# Limits and scaling of the hcp and wurtzite structure factors

## Premises and the geometric factor

I use hexagonal axes: two of length $a$ at an angle $2\pi/3$, and a third of length $c$ normal to both. A reflection with Miller indices $h,k,l$ is written with four symbols, the third being $-(h+k)$. Its plane spacing is $d$, and by Bragg's law its scattering vector has the length $q=2\pi/d=4\pi\sin\theta/\lambda$, where $2\theta$ is the scattering angle and $\lambda$ the wavelength. I assume single elastic scattering (the kinematic approximation) by spherical atoms with independent, isotropic Gaussian displacements. The structure factor is

$$F=\sum_j f_j\exp[2\pi i(hx_j+ky_j+lz_j)],$$

where $x_j,y_j,z_j$ are fractional coordinates. The atomic amplitude $f_j$ includes the displacement factor and is real until I state otherwise.

Hexagonal close packing (hcp) has identical atoms at $(0,0,0)$ and $(1/3,2/3,1/2)$. Hence $F=fG$ with

$$G=1+e^{2\pi i\varphi},\qquad \varphi=\frac{h+2k}{3}+\frac l2 .$$

Writing $G=2e^{i\pi\varphi}\cos\pi\varphi$ gives

$$|F|^2=4f^2\cos^2\pi\varphi .$$

For even $l$ the squared cosine equals $\cos^2[\pi(h+2k)/3]$, and for odd $l$ it equals $\sin^2[\pi(h+2k)/3]$. With $n$ an integer there are four classes:

| $h+2k$ | $l$ | $\lvert F\rvert^2$ | Example |
|---|---|---|---|
| $3n$ | even | $4f^2$ | $0 0 0 2$ |
| $3n\pm1$ | odd | $3f^2$ | $10\bar11$ |
| $3n\pm1$ | even | $f^2$ | $10\bar10$ |
| $3n$ | odd | $0$ | $0 0 0 1$ |

## Dimensionless groups and the model

I describe the atom by its electron number $Z$, a cloud radius $b$ and a root-mean-square displacement $\sigma$ along any one direction. For X-rays I measure $f$ in units of the scattering length of one electron, the classical electron radius $r_e$. With the crystal thickness $t$ there are seven lengths, $a,c,b,\sigma,\lambda,r_e,t$, and therefore six independent ratios.

The factor $G$ contains none of them. The axial ratio $\gamma=c/a$ fixes $qa$ for given indices. The amplitude $f/Z$ depends on $qb$ and $q\sigma$, and the Bragg angle on $q\lambda$. Multiplying $a,c,b,\sigma,\lambda$ by a common factor thus leaves every angle and every $F$ unchanged. For the remaining two ratios I take the number of layers $N=2t/c$ and $t/\Lambda$, where $\Lambda$ is an extinction length built from $r_e$ below.

My numerical case is a model hcp metal standing for an α-Ti layer, with $Z$ = 22. I assume $a$ = 0.30 nm, $\gamma$ = 1.6, $b$ = 0.015 nm and $\sigma$ = 0.008 nm, and I choose X-rays with $\lambda$ = 0.15 nm. All resulting numbers belong to this model and are not measured properties of titanium.

## Axial ratio

Inverting the metric of the hexagonal cell gives

$$\left(\frac{qa}{2\pi}\right)^2=\frac43(h^2+hk+k^2)+\frac{l^2}{\gamma^2}.$$

I label $10\bar10$, $0 0 0 2$ and $10\bar11$ by the subscripts 1, 2 and 3. The right side is then $4/3$, $4/\gamma^2$ and $4/3+1/\gamma^2$, respectively.

For large $\gamma$ the third reflection approaches the first:

$$\frac{q_3}{q_1}=\sqrt{1+\frac{3}{4\gamma^2}}=1+\frac{3}{8\gamma^2}+\dots$$

For small $\gamma$ it approaches the position of the extinct $0 0 0 1$:

$$\frac{q_3}{q_2}=\frac12\sqrt{1+\frac{4\gamma^2}{3}}=\frac12\left(1+\frac{2\gamma^2}{3}+\dots\right).$$

Between these regimes lie two crossings, $q_2=q_3$ at $\gamma=3/2$ and $q_1=q_2$ at $\gamma=\sqrt3$. The order of increasing angle is $10\bar10$, $0 0 0 2$, $10\bar11$ in the window $3/2<\gamma<\sqrt3$. Touching equal spheres require $a^2/3+c^2/4=a^2$, or $\gamma=\sqrt{8/3}$. Both this ideal value and the model's value lie inside the window.

## Atomic size and displacement

I assume the electron density $Ze^{-r/b}/(8\pi b^3)$, which integrates to $Z$. Its Fourier transform is

$$f_0=\frac{Z}{2b^3}\int_0^\infty r^2e^{-r/b}\,\frac{\sin qr}{qr}\,dr=\frac{Z}{(1+\xi)^2},\qquad \xi=q^2b^2 .$$

Averaging the phase factor over the Gaussian displacement gives $f=f_0\exp(-q^2\sigma^2/2)$. The two limits of the static factor are

$$\frac{f_0^2}{Z^2}=1-4\xi+\dots\quad(\xi\ll1),\qquad \frac{f_0^2}{Z^2}=\frac{1}{\xi^4}\left(1-\frac4\xi+\dots\right)\quad(\xi\gg1).$$

I place the crossover where $f_0^2=Z^2/2$, that is at $qb=\sqrt{2^{1/4}-1}$. For the model this is $q$ = 29.0 nm⁻¹. The three reflections lie below it, at 24.2, 26.2 and 27.5 nm⁻¹.

To compare size with displacement I differentiate:

$$-\frac{d\ln f^2}{d(q^2)}=\frac{4b^2}{1+q^2b^2}+\sigma^2 .$$

At small $q$ the two enter through the sum $4b^2+\sigma^2$, so the initial slope cannot separate them. At large $q$ the first term decays as $4/q^2$ and the second remains. For $\sigma<2b$ they are equal at $q^2=4/\sigma^2-1/b^2$, which gives $q$ = 241 nm⁻¹. Bragg's law restricts $q$ to $4\pi/\lambda$ = 83.8 nm⁻¹, so in the model atomic size contributes the larger slope over the whole accessible range.

Changing the probe changes $f$ and leaves $G$ alone. For nuclear scattering of neutrons I take a point scatterer, which is the limit $b\to0$ with $Z$ replaced by a coherent scattering length. For electrons I use the Mott–Bethe relation for a neutral atom in the nonrelativistic first Born approximation, with $a_0$ the Bohr radius:

$$f_e=\frac{2(Z-f_0)}{a_0q^2}=\frac{2Zb^2}{a_0}\,\frac{2+\xi}{(1+\xi)^2}.$$

This tends to $(4Zb^2/a_0)(1-3\xi/2)$ at small $\xi$ and to $[2Z/(a_0q^2)](1-\xi^{-2})$ at large $\xi$. The static squared amplitude therefore falls asymptotically as $q^{-8}$ for the model's X-rays and as $q^{-4}$ for electrons, and it is constant for neutrons. With the displacement factor included, the geometric proportion $1:4:3$ becomes:

| Probe | $\lvert F_2/F_1\rvert^2$ | $\lvert F_3/F_1\rvert^2$ |
|---|---|---|
| X-rays | 3.67 | 2.60 |
| Electrons | 3.75 | 2.69 |
| Neutrons | 3.97 | 2.97 |

## Wavelength and integrated intensity

I assume a randomly oriented powder, unpolarised X-rays and an absorption factor common to all lines. The integrated intensity per unit length of a diffraction ring is then proportional to $m|F|^2L$, with the multiplicity $m$ and the Lorentz–polarisation factor

$$L=\frac{1+\cos^22\theta}{\sin^2\theta\cos\theta}.$$

Six pairs $(h,k)$ satisfy $h^2+hk+k^2=1$, and none has $h+2k$ divisible by 3. Counting both signs of a nonzero $l$, I get $m=6$, 2 and 12.

With $v=\sin^2\theta=(q\lambda/4\pi)^2$ the factor becomes $L=2(1-2v+2v^2)/(v\sqrt{1-v})$. Its limits are

$$L=\frac2v\left(1-\frac32v+\dots\right)\quad(\lambda\ll2d),\qquad L=\frac{2}{\cos\theta}\left(1-\cos^2\theta+\dots\right)\quad(\lambda\to2d).$$

For $\lambda>2d$ Bragg's law has no solution. The two branches meet at the minimum of $L$, where $dL/dv=0$ gives $2v^3-2v^2-3v+2=0$. The root between 0 and 1 corresponds to $2\theta$ = 98.4°. The model's three lines lie on the low-angle branch:

| Line | $d$ (nm) | $2\theta$ (°) | $f$ | $\lvert F\rvert^2$ | $I/I_3$ |
|---|---|---|---|---|---|
| $10\bar10$ | 0.260 | 33.6 | 16.9 | 284 | 0.258 |
| $0 0 0 2$ | 0.240 | 36.4 | 16.2 | 1044 | 0.264 |
| $10\bar11$ | 0.228 | 38.3 | 15.7 | 738 | 1 |

The $0 0 0 2$ reflection has the largest $|F|^2$ of the three, but its multiplicity is one sixth that of $10\bar11$, which is the strongest line.

Multiplying the small-$q$ expansions of $f_0^2$, the displacement factor and $L$ collects the three leading corrections into one length $\ell$:

$$I\propto\frac{m|G|^2}{q^2}\left[1-q^2\ell^2+O(q^4)\right],\qquad \ell^2=4b^2+\sigma^2+\frac{3\lambda^2}{32\pi^2}.$$

In the limit $\ell\to0$ the intensity ratios depend on $\gamma$ alone:

$$\frac{I_1}{I_3}\to\frac16+\frac{1}{8\gamma^2},\qquad \frac{I_2}{I_3}\to\frac1{18}+\frac{2\gamma^2}{27}.$$

These two limits are equal at $\gamma=3/2$, and for larger $\gamma$ the $0 0 0 2$ line is stronger than $10\bar10$. To first order, each ratio $I_j/I_3$ is multiplied by $1+(q_3^2-q_j^2)\ell^2$.

For the model $\ell$ = 0.0343 nm. Atomic size supplies 76% of $\ell^2$, displacement 5% and the wavelength term the rest. The successive approximations are:

| Ratio | Limit $\ell\to0$ | First order | Unexpanded |
|---|---|---|---|
| $I_1/I_3$ | 0.215 | 0.259 | 0.258 |
| $I_2/I_3$ | 0.245 | 0.266 | 0.264 |

For these inputs both first-order ratios lie within one percent of the unexpanded ones.

## Thickness: few layers and many

At the thin end I take a laterally wide slab of $N$ close-packed layers and evaluate its amplitude at integer $h,k,l$. An even $N$ consists of whole cells and reproduces $G$. An odd $N=2M+1$ has the layer sum $M+1+Me^{2\pi i\varphi}$, whose squared modulus is

$$1+4M(M+1)\cos^2\pi\varphi=N^2\cos^2\pi\varphi+\sin^2\pi\varphi .$$

Dividing by the squared number of cells, $(N/2)^2$, gives

$$|G_N|^2=4\cos^2\pi\varphi+\frac{4}{N^2}\sin^2\pi\varphi .$$

A single layer gives 4 in every class, so the distinction between the classes disappears. For large $N$ the extinct class keeps a remainder $4/N^2$. The other classes have the relative correction $\tan^2\pi\varphi/N^2$, which is $3/N^2$ for $10\bar10$, zero for $0 0 0 2$ and $1/(3N^2)$ for $10\bar11$. The largest of these reaches unity at $N=\sqrt3$, so from three layers on the bulk term is the larger one in each allowed class. The $10\bar10$ correction is below 1% for $N$ above 17.3, a thickness of 4.2 nm in the model.

At the thick end I relax the premise of single scattering. I take a perfect, nonabsorbing plate in symmetric reflection, with the polarisation normal to the scattering plane. The Fourier component of the electron density has the modulus $|F|/V$, where $V=\sqrt3a^2c/2$ is the cell volume. The Born amplitude reflected at the Bragg angle is then $4\pi r_e|F|t/(Vq)=t/\Lambda$, with

$$\Lambda=\frac{Vq}{4\pi r_e|F|}.$$

This length is independent of $\lambda$, and at fixed $\gamma$, $b/a$ and $\sigma/a$ it scales as $a^2/(Zr_e)$.

In the two-beam approximation at the centre of the reflection, I choose the phases so that the incident and reflected amplitudes $D_0$ and $D_H$ are real. Along the depth $z$ they obey

$$\frac{dD_0}{dz}=-\frac{D_H}{\Lambda},\qquad \frac{dD_H}{dz}=-\frac{D_0}{\Lambda},\qquad D_H(t)=0 .$$

The solution is $D_0\propto\cosh[(t-z)/\Lambda]$ and $D_H\propto\sinh[(t-z)/\Lambda]$. With $\tau=t/\Lambda$ the peak reflectivity is $\tanh^2\tau$, and

$$\tanh^2\tau=\tau^2\left(1-\frac23\tau^2+\dots\right)\quad(\tau\ll1),\qquad \tanh^2\tau=1-4e^{-2\tau}+\dots\quad(\tau\gg1).$$

The thin plate thus reflects in proportion to $|F|^2$, while the limiting reflectivity of the thick plate is independent of $F$. The two asymptotes cross at $t=\Lambda$. For the model's $0 0 0 2$ reflection $\Lambda$ = 856 nm, and the leading correction to the kinematic peak reaches 1% at $t$ = 105 nm.

## Wurtzite: the contrast between the two atoms

Wurtzite consists of an hcp array of atoms A and a copy made of atoms B, shifted by $uc$ along the third axis. The shift multiplies each term of the copy by $e^{2\pi ilu}$, so that

$$|F|^2=4\cos^2(\pi\varphi)\,P_l,\qquad P_l=\left|f_A+f_Be^{2\pi ilu}\right|^2 .$$

The hcp extinctions survive for every $u$. With the positive ratio $\rho=f_B/f_A$,

$$P_l=(f_A^2+f_B^2)(1+\eta\cos2\pi lu),\qquad \eta=\frac{2\rho}{1+\rho^2}.$$

Reflections with $l=0$ contain no information on $u$, and in the others $\eta$ sets the depth of the modulation.

For $\rho\ll1$ I recover hcp with a correction linear in the weaker amplitude, $P_l=f_A^2[1+2\rho\cos2\pi lu+O(\rho^2)]$. The regime $\rho\gg1$ follows by exchanging A and B, because $\eta$ is unchanged under $\rho\to1/\rho$. Near equal amplitudes $\eta=1-(1-\rho)^2/2+\dots$, and the modulation is deepest. It has half its greatest depth at $\rho=2\pm\sqrt3$, which I take as the crossovers between these regimes.

## Wurtzite: the internal parameter

Each B atom has one A neighbour along the axis at the distance $uc$ and three at $[a^2/3+(1/2-u)^2c^2]^{1/2}$. Equating these distances gives $u=1/4+1/(3\gamma^2)$, which is $3/8$ at the ideal axial ratio. I therefore set $u=3/8+\delta$.

I assume that both atoms share $b$ and $\sigma$, so that $\rho=Z_B/Z_A$ is independent of $q$. The allowed $000l$ reflections have even $l$ and $|G|^2=4$. After division by $f_A^2$ and by the known angular factors of the measurement, their intensities are proportional to $p_l=1+\eta\cos2\pi lu$:

$$p_2=1+\eta\sin4\pi\delta,\qquad p_4=1-\eta\cos8\pi\delta,\qquad p_6=1-\eta\sin12\pi\delta .$$

The $0 0 0 4$ reflection is even in $\delta$. I rewrite it as

$$p_4=\frac{(1-\rho)^2+4\rho\sin^24\pi\delta}{1+\rho^2}.$$

For equal atoms in the ideal position it vanishes. Away from that point the contrast term and the shift term are equal at

$$\sin4\pi\delta_\times=\frac{|1-\rho|}{2\sqrt\rho},$$

provided the right side does not exceed 1. For $\rho$ near 1 this gives $\delta_\times\approx|1-\rho|/(8\pi)$. When $|\delta|\ll\delta_\times$ the reflection measures the contrast between the atoms, and when $\delta_\times\ll|\delta|\ll1/(4\pi)$ it grows as $\delta^2$.

The $0 0 0 2$ and $0 0 0 6$ reflections are linear in $\delta$ with opposite signs, and their ratio removes the common scale:

$$R=\frac{p_6}{p_2}=\frac{1-\eta\sin12\pi\delta}{1+\eta\sin4\pi\delta}=1-16\pi\eta\delta+64\pi^2\eta^2\delta^2+O(\delta^3).$$

For $|\delta|<1/24$ the numerator falls and the denominator rises with $\delta$, and both are positive. Within this interval one value of $R$ therefore determines one value of $u$. The linear estimate is

$$\delta_{\rm lin}=\frac{1-R}{16\pi\eta}=\delta\,(1-4\pi\eta\delta+\dots).$$

Near $\delta=0$ a small relative error $\varepsilon$ in $R$ shifts this estimate by $\varepsilon/(16\pi\eta)$ in magnitude. The shift grows as $\varepsilon/(32\pi\rho)$ when the B atom becomes weak. Reaching $0 0 0 6$ at all requires $\lambda<c/3$.

For a model nitride I assume $Z_A$ = 13, $Z_B$ = 7, $c$ = 0.50 nm and $\delta$ = 0.005, with the same $b$, $\sigma$ and $\lambda$ as before. The $0 0 0 6$ reflection is then accessible, and $\rho$ = 0.538 gives $\eta$ = 0.835. The crossover $\delta_\times$ = 0.0255 exceeds $\delta$, so the contrast term is the larger part of $0 0 0 4$. The ratio is $R$ = 0.802, from which the linear estimate returns 0.00473. An error of 1% in $R$ corresponds to 2.4 × 10⁻⁴ in $u$ at leading order.

The shift $\delta$ is varied in the plot of the three reduced intensities and $R$, with $\eta$ held at the model nitride's 0.835. While $p_2$ rises and $p_6$ falls, $p_4$ has its minimum at $\delta=0$ and reaches twice that value at $\delta_\times$. The ratio $R$ falls monotonically and lies above its tangent at $\delta=0$ on both sides, so the linear estimate returns too small a value of $u$.

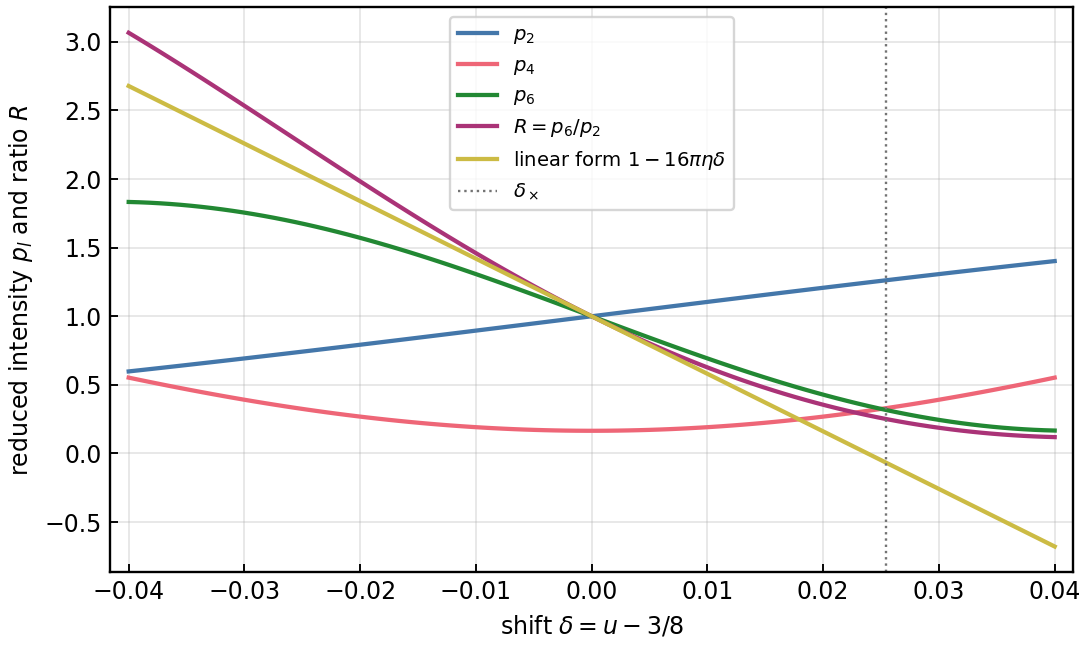

The displacement factor enters the same ratio. The values of $q^2$ for $0 0 0 6$ and $0 0 0 2$ differ by $128\pi^2/c^2$. If the true $\sigma^2$ exceeds the value used in the reduction by $s$, the reduced ratio acquires the factor $\exp(-128\pi^2s/c^2)$. To first order in $s$ and $\delta$ the inferred $u$ is then too large by $8\pi s/(\eta c^2)$. For $s$ equal to 10% of the model's $\sigma^2$, this bias is 7.7 × 10⁻⁴.

## Ambiguities and a relative phase

For even $l$, the factor $\cos2\pi lu$ is unchanged by $u\to u+1/2$ and by $u\to-u$. The $000l$ intensities thus fix $u$ at best up to these two operations. The first reverses the cosine for odd $l$, so $10\bar11$ distinguishes the alternatives when $\cos2\pi u\ne0$. The second reverses the polar axis and leaves every intensity unchanged as long as the amplitudes are real.

I now allow a relative phase, $f_B/f_A=\rho e^{i\Delta}$, with $\Delta$ independent of $q$. Then $p_l=1+\eta\cos(2\pi lu+\Delta)$, and at $u=3/8$

$$\frac{p_2-p_{-2}}{p_2+p_{-2}}=\eta\sin\Delta .$$

This asymmetry changes sign with $u\to-u$, so a known nonzero $\sin\Delta$ fixes the polarity. To first order in both small quantities,

$$R=1-16\pi\eta\left(\delta+\frac{\Delta}{8\pi}\right).$$

The phase contributes as much as the structural shift at $|\Delta|=8\pi|\delta|$, which is 0.126 rad for the model nitride. Averaging each pair $l$ and $-l$ gives $1+\eta\cos\Delta\cos2\pi lu$. This removes the term linear in $\Delta$ and replaces $\eta$ by $\eta(1-\Delta^2/2+\dots)$ in the determination of $u$.